Dear colleague,

The energy flux of a harmonic crystal contains more than phonon energies multiplied by group velocities. Below I derive the whole operator, then evaluate it for a model gate oxide.

1. Premises and conventions

Atom i belongs to basis site b of a cell and has mass m_i, equilibrium position R_i, displacement u_i and momentum p_i. The force constants Φ_ij are real 3×3 matrices, with Φ_ij transposed equal to Φ_ji. The energy of atom i is assigned to R_i:

h_i = ½ p_i²/m_i + ½ Σ_j u_i·Φ_ij·u_j,  H = Σ_i h_i.

The crystal has N cells. Displacements and momenta are periodic along two axes. Along the third they change sign after L cells, with L even. The index i runs over the N cells and j over all atoms of the repeated crystal. The range of Φ is shorter than half the smallest repeat length. This boundary condition excludes q = 0, and no allowed q is equivalent to −q. I choose one q from each class of equivalent wavevectors, so that −q is chosen together with q. All frequencies on this mesh are taken to be positive.

J denotes the flux integrated over the volume, with the dimension energy × velocity. Dividing it by the volume gives the mean flux density.

2. The flux in real space

Heisenberg's equations give u̇_i = p_i/m_i and ṗ_i = −Σ_j Φ_ij·u_j. In dh_i/dt the kinetic term contributes −½ Σ_j (u̇_i·Φ_ij·u_j + u_j·Φ_ji·u̇_i), and the potential term contributes ½ Σ_j (u̇_i·Φ_ij·u_j + u_i·Φ_ij·u̇_j). The terms with j = i cancel, including their operator order. For j ≠ i the factors commute, so

dh_i/dt = Σ_j w_ij,  w_ij = ½(u_i·Φ_ij·u̇_j − u̇_i·Φ_ij·u_j).

Since w_ij = −w_ji, w_ij is the power passing from j to i. For a finite cluster, the rate of change of the energy moment is

Σ_i R_i dh_i/dt = ½ Σ_ij (R_i − R_j) w_ij.

The right side contains only separations, and I take it as the definition of J in the repeated crystal. Shifting both atoms of a pair by one repeat length leaves every product unchanged, because any two signs cancel. The labels i and j may therefore be exchanged in the second half of w_ij, which then equals the first half:

J = ½ Σ_ij (R_i − R_j) u_i·Φ_ij·u̇_j.  (1)

3. Phonon variables

Let the dynamical matrix carry the full atomic positions in its phases:

D_bb'(q) = Σ_j Φ_ij exp[iq·(R_j − R_i)]/√(m_i m_j),

where i is a fixed atom of type b and j runs over all atoms of type b'. It is Hermitian and obeys D(−q) = D(q)*. Its orthonormal eigenvectors satisfy D e_s = ω_s² e_s, and I choose e_s(−q) = e_s(q)*. With

A_s(q) = a_s(q) + a_s†(−q),  B_s(q) = a_s(q) − a_s†(−q),

the expansions are

u_i = (1/√N) Σ_qs √[ħ/(2ω_s m_i)] e_bs(q) exp(iq·R_i) A_s(q),
p_i = −(i/√N) Σ_qs √(ħω_s m_i/2) e_bs(q) exp(iq·R_i) B_s(q).

The Bose commutators give [A_s(q), B_s'(q')] = −2 δ_ss' δ_(q',−q). Completeness of the eigenvectors then yields the canonical commutator of u_i and p_j. Inserting the expansions in H gives

H = Σ_qs (ħω_s/4)(A_s†A_s + B_s†B_s) = Σ_qs ħω_s(a_s†a_s + ½).

4. Inserting the expansions in the flux

In (1) I write u_i as its own Hermitian conjugate. The sum over cells at fixed separation gives N if the two wavevectors agree and zero otherwise. What remains is the sum of (R_i − R_j)Φ_ij exp[iq·(R_j − R_i)]/√(m_i m_j), which is i∇D, with ∇ the gradient in q. The factor −i from p_j turns this i into 1:

J = (ħ/4) Σ_qss' √(ω_s'/ω_s) ⟨e_s|∇D|e_s'⟩ A_s†(q) B_s'(q).

Define the velocity matrix

v_ss'(q) = ⟨e_s|∇D|e_s'⟩ / [2√(ω_s ω_s')].

Then

J = (ħ/2) Σ_qss' ω_s' v_ss'(q) A_s†(q) B_s'(q).  (2)

The matrix is Hermitian, v_ss'* = v_s's. Because D(−q) = D(q)*, it also obeys v_ss'(−q) = −v_s's(q).

5. Sorting the operator products

The product in (2) is

A_s†(q)B_s'(q) = a_s†(q)a_s'(q) − a_s(−q)a_s'†(−q) + a_s(−q)a_s'(q) − a_s†(q)a_s'†(−q).

In the second term I replace q by −q and exchange s with s'. The velocity matrix changes sign, and the term becomes +ω_s v_ss'(q) a_s'(q)a_s†(q). Normal ordering gives a_s†(q)a_s'(q) + δ_ss'. The constant is proportional to Σ_q ω_s v_ss(q), which vanishes because v_ss is odd in q. The first two terms thus combine with weight ω_s + ω_s'.

The same relabelling of the third term turns its weight ω_s' into −ω_s, since the two annihilation operators commute. Averaging the two forms gives the weight (ω_s' − ω_s)/2. The fourth term follows in the same way. The result is

J = Σ_qss' ħ[(ω_s + ω_s')/2] v_ss'(q) a_s†(q)a_s'(q)
  + (ħ/4) Σ_qss' (ω_s' − ω_s) v_ss'(q) [a_s(−q)a_s'(q) − a_s†(q)a_s'†(−q)].  (3)

This is Hardy's harmonic flux operator under the stated premises. The first line conserves the phonon number. The second destroys or creates pairs, and its terms with s = s' vanish.

6. The Peierls part

For a branch that is nondegenerate at q, differentiate ω_s² = ⟨e_s|D|e_s⟩. The derivatives of the eigenvectors contribute ω_s² ∇⟨e_s|e_s⟩ = 0. Hence 2ω_s∇ω_s = ⟨e_s|∇D|e_s⟩, so v_ss = ∇ω_s, the group velocity. With n_s = a_s†a_s, the terms s = s' of (3) are

J_P = Σ_qs ħω_s (∇ω_s) n_s.

This is the Peierls current. It commutes with H, because H contains the same number operators. In any state diagonal in the occupation numbers the other terms average to zero, and ⟨J⟩ = ⟨J_P⟩. A coherence between branches adds a further flux, as the following case shows.

7. A model hafnium-oxide gate dielectric

Take a chain along the transport direction. Each cell holds one hafnium mass M = 178.49 amu and, half a cell away, the mass m of two oxygen atoms of 15.999 amu each that move together. Neighbours are joined by equal springs with an assumed constant κ = 150 N/m, and the assumed cell length is a = 0.5 nm. The numbers below belong to this model. I choose the q with qa = π/2, which lies on the mesh when L/2 is odd.

The dynamical matrix has diagonal elements α = 2κ/M and β = 2κ/m, and the off-diagonal element

γ = −2κ cos(qa/2)/√(Mm),  γ' = dγ/dq = κa sin(qa/2)/√(Mm).

With Δ = √[(β − α)² + 4γ²], the two branches are

ω₁² = (α + β − Δ)/2,  ω₂² = (α + β + Δ)/2.

Here dD/dq = γ'X, where X has zeros on its diagonal and ones off it. Differentiating ω₁² and ω₂² with respect to γ gives ⟨e₂|X|e₂⟩ = 2γ/Δ = −⟨e₁|X|e₁⟩. Since X² = 1, it follows that |⟨e₁|X|e₂⟩|² = 1 − 4γ²/Δ² = (β − α)²/Δ². Choosing the sign of e₂ so that v₁₂ is positive,

v₁₁ = −γγ'/(Δω₁),  v₂₂ = γγ'/(Δω₂),  v₁₂ = γ'(β − α)/[2Δ√(ω₁ω₂)].

The values are

ħω₁ = 14.1 meV, ħω₂ = 51.8 meV,
v₁₁ = 5800 m/s, v₂₂ = −1580 m/s, v₁₂ = 4150 m/s.

Now let one phonon at this q be shared equally between the branches, in the state (|1⟩ + |2⟩)/√2 at time zero. The formulas give ħω₁v₁₁ = −ħω₂v₂₂ = 82.0 eV m/s, so the mean Peierls flux is zero. The pair terms change the phonon number by two and have no expectation value here. The coherence ⟨a₁†a₂⟩ = ½ exp[−i(ω₂ − ω₁)t] and its conjugate leave

⟨J(t)⟩ = ħ[(ω₁ + ω₂)/2] v₁₂ cos[(ω₂ − ω₁)t].

Its amplitude is 137 eV m/s and its period is 110 fs. In this state the entire mean flux comes from the off-diagonal part of the operator, and it averages to zero over one period.

How does the amplitude of this coherent flux compare with the Peierls flux of one phonon at other wavevectors? The plot shows the amplitude ħ[(ω₁ + ω₂)/2]v₁₂ and the Peierls terms ħω₁v₁₁ and ħω₂v₂₂ against qa/π, with κ = 150 N/m, a = 0.5 nm and both masses held fixed. The two Peierls terms are opposite at every q and vanish at the zone boundary, where the coherent amplitude is largest, 215 eV m/s.

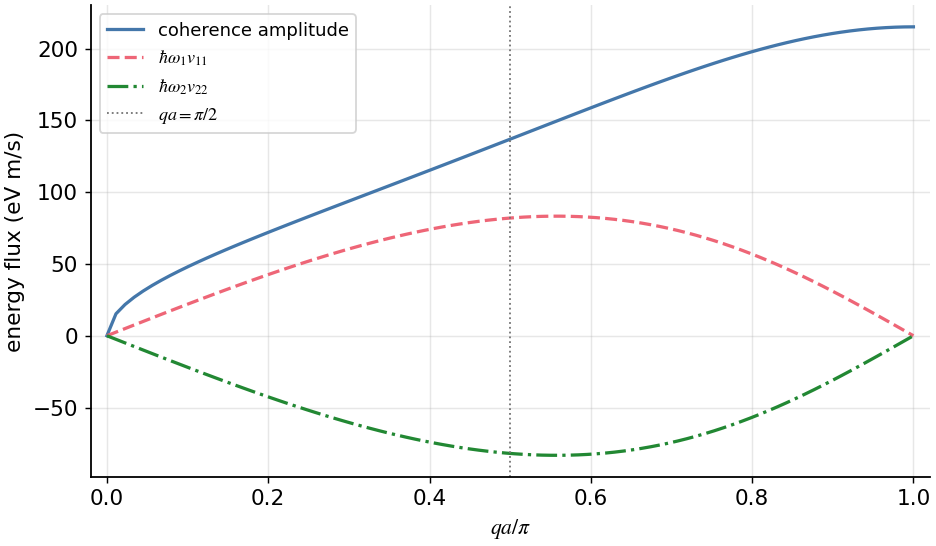

